Dear colleague,

If the threading dislocations in your seed carry one sign of Burgers vector more often than the other, pairwise annihilation cannot bring their density below that excess, however thick you grow the boule. I derive this below for a model with two populations, find the whole dependence of the density on thickness, and show how three counts give you the excess. The numbers at the end are for a GaN boule on a bowed seed.

\paragraph{Premises and conventions.}
Let $z$ be the growth axis, which I take along the $c$ axis of the crystal, and let $h$ be the thickness grown, with $h=0$ at the seed surface. I orient every dislocation line towards increasing $z$. Its Burgers vector is the integral of the elastic displacement increment $d\mathbf u$ around the line, taken counterclockwise as seen from above. With this orientation fixed, the sign of a Burgers vector is unambiguous.

The model has two populations, with Burgers vectors $+b\,\mathbf e_x$ and $-b\,\mathbf e_x$, where $b>0$ and $\mathbf e_x$ is a unit vector in the growth plane. Their densities $\rho_+(h)$ and $\rho_-(h)$ are the numbers of lines that cross unit area of the plane $z=h$. I choose the direction of $x$ so that $\rho_+(0)\ge\rho_-(0)$, and I take $\rho_-(0)>0$. The premises are these.

\begin{enumerate}
\item Both densities are uniform over the plane, the cross-section of the boule is constant, and there is no net passage of lines of either sign through its edge.
\item No line is created during growth. A line is lost when its crossing point comes within a capture distance $r_c$ of a crossing point of opposite sign: the two lines join, and neither continues upwards. Lines of equal sign do not react.
\item The lines are inclined, so that their crossing points move sideways as $h$ increases. The mean magnitude of the relative displacement of two opposite points, per unit thickness grown, is the pure number $v$.
\item The points are dilute, $\pi r_c^2(\rho_++\rho_-)\ll1$. At every height, the positions of opposite points outside the capture distance are uncorrelated with each other and with their motion.
\item Neither $r_c$ nor $v$ depends on $h$.
\end{enumerate}

\paragraph{The rate law.}
Follow one negative point while the crystal grows by $dh$, and draw a disc of radius $r_c$ around it. Relative to a positive point, the disc moves on average by $v\,dh$, and its leading edge sweeps a strip of width $2r_c$. The mean area newly swept is therefore $2r_cv\,dh$. By premise 4, the probability that this area holds a positive point is $2r_cv\rho_+\,dh$. There are $\rho_-$ negative points per unit area, so the number of reactions per unit area is $2r_cv\rho_+\rho_-\,dh$. Each reaction removes one line of each sign, and by premises 1 and 2 nothing else changes the densities. Hence
\begin{equation}
\frac{d\rho_+}{dh}=\frac{d\rho_-}{dh}=-C\rho_+\rho_-,\qquad C=2r_cv .
\label{rate}
\end{equation}
The coefficient $C$ is a length, and by premise 5 it is constant.

Each of the two equations is linear in its own density, so it can be written in the integrated form
\begin{equation}
\rho_\pm(h)=\rho_\pm(0)\exp\left[-C\int_0^h\rho_\mp(h')\,dh'\right].
\label{positive}
\end{equation}
Both densities thus stay positive, and by Eq.~\eqref{rate} both decrease. They are bounded, the solution exists for all $h\ge0$, and I may divide by either density or take its logarithm.

\paragraph{The conserved difference.}
Define the excess $B$ and the total density $\rho$ by
\begin{equation}
B=\rho_+-\rho_-,\qquad \rho=\rho_++\rho_- ,
\label{defs}
\end{equation}
and write $\rho_0$ for $\rho(0)$. Subtracting the two equations in \eqref{rate} gives
\begin{equation}
\frac{dB}{dh}=0 .
\label{conserved}
\end{equation}
The excess at every height is that of the seed, and $0\le B<\rho_0$ by my choice of axis. Since $\rho=B+2\rho_-$ and $\rho_-$ is positive,
\begin{equation}
\rho(h)>B
\label{floor}
\end{equation}
at every finite thickness. This is the floor. It remains to show that the density tends to it, and at what rate.

\paragraph{The excess and the bow of the seed.}
Take a counterclockwise circuit in the plane $z=h$ that encloses an area $A$ with many lines in it. Each enclosed line adds its own Burgers vector to the closure failure of the circuit, and the sum is $bBA\,\mathbf e_x$. An annihilating pair takes $+b\,\mathbf e_x$ and $-b\,\mathbf e_x$ out of this sum together, which is the geometrical content of Eq.~\eqref{conserved}.

Let $\beta_{ij}$ be the elastic distortion, locally $\partial u_i/\partial x_j$, averaged over many lines. The $x$ component of the closure failure is
\begin{equation}
\oint\left(\beta_{xx}\,dx+\beta_{xy}\,dy\right)=bBA .
\label{circuit}
\end{equation}
For this step I add two premises: the distortion is small, so that it is the sum of a strain and a rotation, and the averaged strain is uniform over the plane. A uniform strain contributes nothing to a closed circuit. A counterclockwise rotation by a small angle $\omega$ about $z$ has $\beta_{xx}=0$ and $\beta_{xy}=-\omega$. Rotations about $x$ and $y$, which are the tilts of the $c$ planes that make up a bow, belong to the components of $\beta$ with one index $z$, and these do not occur in Eq.~\eqref{circuit}. By Stokes' theorem the left side is the area integral of $-\partial\omega/\partial x$. Since the circuit is arbitrary,
\begin{equation}
\frac{\partial\omega}{\partial x}=-bB .
\label{twist}
\end{equation}
The excess therefore shows itself as a steady change, across the wafer, of the lattice rotation about the growth axis. To first order in the rotations, the radius of the bow does not determine it. I accordingly treat $B$ as a datum of your bowed seed that has to be given separately from the bow.

\paragraph{The ratio of minority to majority.}
Take $B>0$, and let $q=\rho_-/\rho_+$. Dividing each equation in \eqref{rate} by its own density gives $d\ln\rho_-/dh=-C\rho_+$ and $d\ln\rho_+/dh=-C\rho_-$. Their difference is
\begin{equation}
\frac{d\ln q}{dh}=-C(\rho_+-\rho_-)=-CB .
\label{logratio}
\end{equation}
The right side is constant by Eq.~\eqref{conserved}, so one integration gives
\begin{equation}
q(h)=q_0\,e^{-CBh},\qquad q_0=\frac{\rho_0-B}{\rho_0+B},
\label{ratio}
\end{equation}
where I used $\rho_\pm=(\rho\pm B)/2$ at $h=0$. The ratio decays exponentially from the seed onwards, including the early stage in which both densities are far above $B$. Its decay length is
\begin{equation}
\ell=\frac{1}{CB}.
\label{length}
\end{equation}

\paragraph{The densities.}
Because $0<q_0<1$, I can absorb the initial condition in a positive offset $h_0$ and use a reduced thickness $s$:
\begin{equation}
h_0=\ell\ln\frac{\rho_0+B}{\rho_0-B},\qquad s=\frac{h+h_0}{\ell},\qquad q=e^{-s}.
\label{offset}
\end{equation}
The definition of $B$ reads $B=\rho_+(1-q)$, and $\rho_-=q\rho_+$. Solving these for the two densities,
\begin{equation}
\rho_+=\frac{B}{1-e^{-s}},\qquad \rho_-=\frac{B}{e^{s}-1}.
\label{each}
\end{equation}
Their sum is $B(1+e^{-s})/(1-e^{-s})$. Multiplying numerator and denominator by $e^{s/2}$ gives the main result,
\begin{equation}
\rho(h)=B\coth\frac{s}{2}=B\coth\frac{CB(h+h_0)}{2}.
\label{main}
\end{equation}

You can check it against an equation for the total density alone. Adding the two equations in \eqref{rate} and using $4\rho_+\rho_-=\rho^2-B^2$ gives
\begin{equation}
\frac{d\rho}{dh}=-\frac{C}{2}\left(\rho^2-B^2\right).
\label{total}
\end{equation}
The derivative of $\coth x$ is $1-\coth^2x$, so Eq.~\eqref{main} satisfies this equation. At $h=0$ it gives $B(1+q_0)/(1-q_0)=\rho_0$, as required.

The distance of the density from its floor is
\begin{equation}
\rho-B=2\rho_-=\frac{2B}{e^{s}-1},
\label{approach}
\end{equation}
which tends to zero as $h\to\infty$, with the asymptotic form $2Bq_0e^{-h/\ell}$. Thus the total density tends to $B$, and the final approach is exponential. In this limit each remaining minority line moves among majority lines of fixed density $B$, and its probability of capture per unit thickness is the constant $CB$. The majority lines that survive have no partners left.

\paragraph{The balanced seed and the inverse-thickness law.}
To compare seeds with the same $\rho_0$, I eliminate $h_0$. Equation~\eqref{main} at $h=0$ says that $\coth(h_0/2\ell)=\rho_0/B$. The addition theorem $\coth(x+y)=(\coth x+\tanh y)/(1+\coth x\tanh y)$ then gives
\begin{equation}
\rho(h)=B\,\frac{\rho_0+B\tanh(CBh/2)}{B+\rho_0\tanh(CBh/2)}.
\label{addition}
\end{equation}
Let $B\to0$ at fixed $h$, $C$ and $\rho_0$. The hyperbolic tangent divided by $B$ tends to $Ch/2$, and the density tends to
\begin{equation}
\rho_{\rm bal}(h)=\frac{\rho_0}{1+C\rho_0h/2},
\label{balanced}
\end{equation}
which solves Eq.~\eqref{total} with $B=0$. For $C\rho_0h\gg2$ this is $2/(Ch)$. A balanced seed therefore follows the $1/h$ law to arbitrarily large thickness, with a coefficient that is independent of its starting density.

The balanced curve also brackets the unbalanced one. Dividing Eq.~\eqref{total} by $-\rho^2$ gives
\begin{equation}
\frac{d}{dh}\,\frac{1}{\rho}=\frac{C}{2}\left(1-\frac{B^2}{\rho^2}\right)\le\frac{C}{2},
\label{reciprocal}
\end{equation}
so $1/\rho\le1/\rho_0+Ch/2=1/\rho_{\rm bal}$. For the minority, Eq.~\eqref{rate} gives $d(1/\rho_-)/dh=C\rho_+/\rho_-\ge C$. Since $2\rho_-(0)\le\rho_0$, integration yields $1/(2\rho_-)\ge1/\rho_0+Ch/2$, that is, $2\rho_-\le\rho_{\rm bal}$. Together with Eq.~\eqref{floor} and $\rho=B+2\rho_-$, these inequalities give
\begin{equation}
\max(B,\rho_{\rm bal})\le\rho\le\rho_{\rm bal}+B .
\label{bracket}
\end{equation}
At equal starting density an imbalance cannot lower the count, and it raises it by no more than $B$. As long as $\rho_{\rm bal}\gg B$, the relative difference between the two curves is small. A run of counts that fits the balanced law is thus compatible with a floor below its last point.

\paragraph{Where the inverse-thickness law ends.}
For $s\ll1$, the series of the hyperbolic cotangent turns Eq.~\eqref{main} into
\begin{equation}
\rho=\frac{2}{C(h+h_0)}\left[1+\frac{s^2}{12}+O(s^4)\right].
\label{series}
\end{equation}
Such a range of $s$ exists if $h_0\ll\ell$, which by Eq.~\eqref{offset} means $B\ll\rho_0$. The leading term is the inverse-thickness law, measured from $h=-h_0$. It meets the floor at $s=2$, and I take this as the definition of the crossover thickness,
\begin{equation}
h_\times=2\ell-h_0 ,
\label{cross}
\end{equation}
which lies within the grown crystal when $h_0<2\ell$. The density there is $B\coth1$, or $1.31\,B$.

If you plot $\ln\rho$ against $\ln(h+h_0)$, the magnitude of the slope is a local exponent $n$. The derivative of $\ln\coth(s/2)$ with respect to $s$ is $-1/[2\sinh(s/2)\cosh(s/2)]=-1/\sinh s$, and therefore
\begin{equation}
n=-\frac{d\ln\rho}{d\ln(h+h_0)}=\frac{s}{\sinh s}.
\label{exponent}
\end{equation}
The power series of $(\sinh s)/s$ starts at 1 and has positive coefficients, so $n$ falls monotonically from 1 at small $s$ to 0 at large $s$. At the crossover it is $0.551$.

To find the thickness $h_t$ at which the density reaches a target $\rho_t$, note that the ratio there must be $q=(\rho_t-B)/(\rho_t+B)$. Inverting Eq.~\eqref{ratio} gives
\begin{equation}
h_t=\frac{1}{CB}\ln\frac{(\rho_0-B)(\rho_t+B)}{(\rho_0+B)(\rho_t-B)},\qquad B<\rho_t<\rho_0 .
\label{target}
\end{equation}
This thickness diverges logarithmically as the target approaches $B$ from above, and there is no solution for a target at or below $B$. For the balanced seed, Eq.~\eqref{balanced} gives instead the thickness $(2/C)(1/\rho_t-1/\rho_0)$, which is finite for every positive target.

\paragraph{The floor from three counts.}
You can find $B$ without determining the sign of any dislocation. Let $\rho_1$, $\rho_2$ and $\rho_3$ be the total densities on three slices at increasing heights with equal spacing $\Delta$. By Eq.~\eqref{ratio}, the ratios $q_i=(\rho_i-B)/(\rho_i+B)$ form a geometric progression, $q_1q_3=q_2^2$. Clearing the denominators gives
\begin{equation}
(\rho_1-B)(\rho_3-B)(\rho_2+B)^2=(\rho_1+B)(\rho_3+B)(\rho_2-B)^2 .
\label{progression}
\end{equation}
The two sides turn into each other under $B\to-B$, so the even powers of $B$ cancel. The odd powers, divided by $2B$, leave
\begin{equation}
2\rho_2\left(\rho_1\rho_3+B^2\right)-(\rho_1+\rho_3)\left(\rho_2^2+B^2\right)=0 .
\label{odd}
\end{equation}
This is linear in $B^2$. Solving it, and then using Eq.~\eqref{ratio} between the first two slices, I obtain
\begin{equation}
B^2=\rho_2\,\frac{2\rho_1\rho_3-\rho_2(\rho_1+\rho_3)}{\rho_1+\rho_3-2\rho_2},\qquad
C=\frac{1}{B\Delta}\ln\frac{q_1}{q_2}.
\label{three}
\end{equation}
The denominator in $B^2$ is positive: differentiating Eq.~\eqref{total} gives $d^2\rho/dh^2=-C\rho\,d\rho/dh>0$, so $\rho$ is convex. The numerator equals $\rho_1\rho_2\rho_3(2/\rho_2-1/\rho_1-1/\rho_3)$, which vanishes when $1/\rho$ is linear in $h$, as it is for a balanced seed. The floor is thus measured by the downward bending of a plot of $1/\rho$ against thickness.

\paragraph{Which premises the floor needs.}
The closed form \eqref{main} rests on all five premises, but the lower bound needs fewer. Suppose that you change the growth conditions along the boule, so that $C$ becomes a positive function of $h$. The subtraction that gave Eq.~\eqref{conserved} is unaffected, and Eq.~\eqref{logratio} integrates to
\begin{equation}
q(h)=q_0\exp\left[-B\int_0^hC(h')\,dh'\right].
\label{variable}
\end{equation}
The density $B(1+q)/(1-q)$ tends to $B$ if the integral diverges, and to a value above $B$ if it converges. A greater relative displacement $v$ or capture distance $r_c$ therefore hastens the approach to the floor and leaves its level unchanged. If lines are also created in opposite pairs, the same source term enters both equations in \eqref{rate} and cancels in their difference, so that $\rho\ge B$ still holds.

Suppose next that there are several families, with Burgers vectors $\mathbf b_k$ and densities $\rho^{(k)}$. Keep premise 1, and allow any annihilation or fusion that conserves the sum of the Burgers vectors of the reacting lines. The vector $\mathbf S=\sum_k\rho^{(k)}\mathbf b_k$ is then unchanged by each reaction and is independent of $h$. If $b_{\max}$ is the greatest length among the Burgers vectors that occur, the triangle inequality gives
\begin{equation}
\sum_k\rho^{(k)}\ge\frac{|\mathbf S|}{b_{\max}} .
\label{families}
\end{equation}
For two opposite families $|\mathbf S|=bB$ and $b_{\max}=b$, and this is again $\rho\ge B$.

\paragraph{A GaN boule on a bowed seed.}
Take a boule grown by hydride vapour epitaxy on a bowed seed with a total density $\rho_0=5.0 \times 10^{6}$~cm$^{-2}$ and an excess of one sign $B=1.0 \times 10^{5}$~cm$^{-2}$. I describe it by the two-population model with the assumed parameters $r_c=500$~nm, $v=0.2$ and $b=0.3$~nm. The thicknesses and the rotation that follow belong to this model and are not measured properties of GaN.

The reaction coefficient is $C=200$~nm. The quantity $\pi r_c^2\rho$ of premise 4 is $0.039$ at the seed and decreases from there. The excess is $2.0$ per cent of the starting density, so that $q_0=0.961$. By Eq.~\eqref{twist} it corresponds to a rotation about the growth axis whose gradient has the magnitude $0.300$~rad/m. Equations~\eqref{length}, \eqref{offset} and \eqref{cross} give $\ell=5$~mm, $h_0=0.200$~mm and $h_\times=9.80$~mm. The table follows from Eqs.~\eqref{each}, \eqref{main}, \eqref{balanced} and \eqref{exponent}; its column $\rho_{\rm bal}/B$ is for a balanced seed with the same $\rho_0$ and $C$, expressed in the same unit $B$.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$h$ (mm) & $\rho_+/B$ & $\rho_-/B$ & $\rho/B$ & $\rho_{\rm bal}/B$ & $n$ \\
\hline
0 & $25.5$ & $24.5$ & $50$ & $50$ & $1.00$ \\
$1$ & $4.69$ & $3.69$ & $8.37$ & $8.33$ & $0.990$ \\
$5$ & $1.55$ & $0.547$ & $2.09$ & $1.92$ & $0.840$ \\
$10$ & $1.15$ & $0.149$ & $1.30$ & $0.980$ & $0.540$ \\
$15$ & $1.05$ & $0.0502$ & $1.10$ & $0.658$ & $0.292$ \\
$20$ & $1.02$ & $0.0179$ & $1.04$ & $0.495$ & $0.142$ \\
\hline
\end{tabular}
\end{center}

At $1$~mm your count would exceed that of the balanced boule by $0.48$ per cent, while at $20$~mm it would be $2.09$ times as large. Growing on from $10$ to $20$~mm lowers the density by $20$ per cent, against $50$ per cent for the balanced boule.

At what thickness does the excess begin to show in your counts? The plot gives, on logarithmic axes, the density of Eq.~\eqref{main} for $B=1.0 \times 10^{5}$~cm$^{-2}$ and that of Eq.~\eqref{balanced} for a balanced seed, both with $\rho_0=5.0 \times 10^{6}$~cm$^{-2}$ and $C=200$~nm. The curves nearly coincide over the first few millimetres and have visibly parted by $h_\times=9.80$~mm, beyond which yours levels off at the floor $B$ while the balanced one goes on falling as $1/h$.

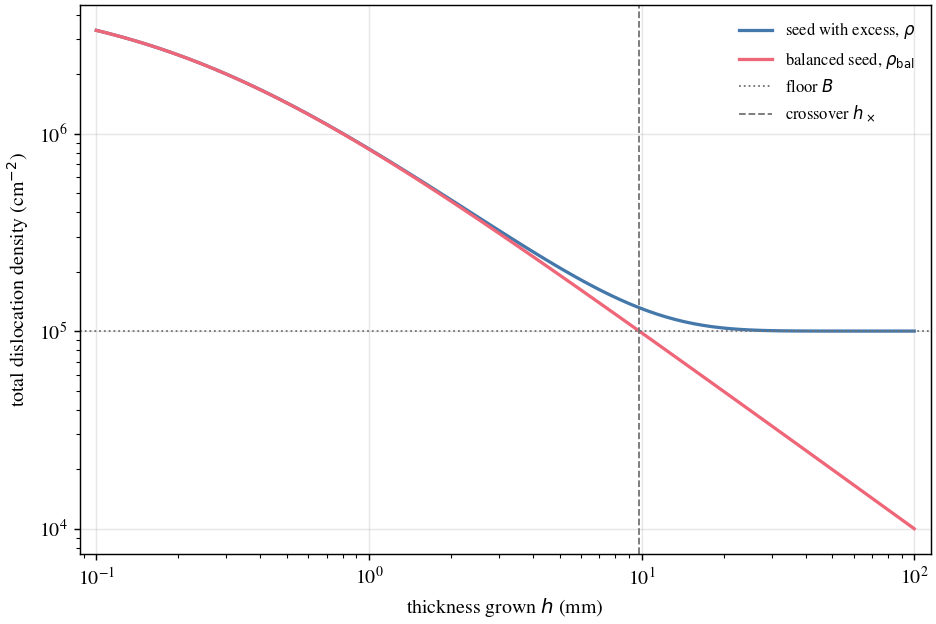

By Eq.~\eqref{target}, a target of $1.1 \times 10^{5}$~cm$^{-2}$ takes $15.0$~mm of growth on your seed and $8.89$~mm on the balanced one. A target of $5.0 \times 10^{4}$~cm$^{-2}$ takes $19.8$~mm on the balanced seed. On yours it lies below the floor, and to reach it in this model you need a seed whose excess is smaller than that target.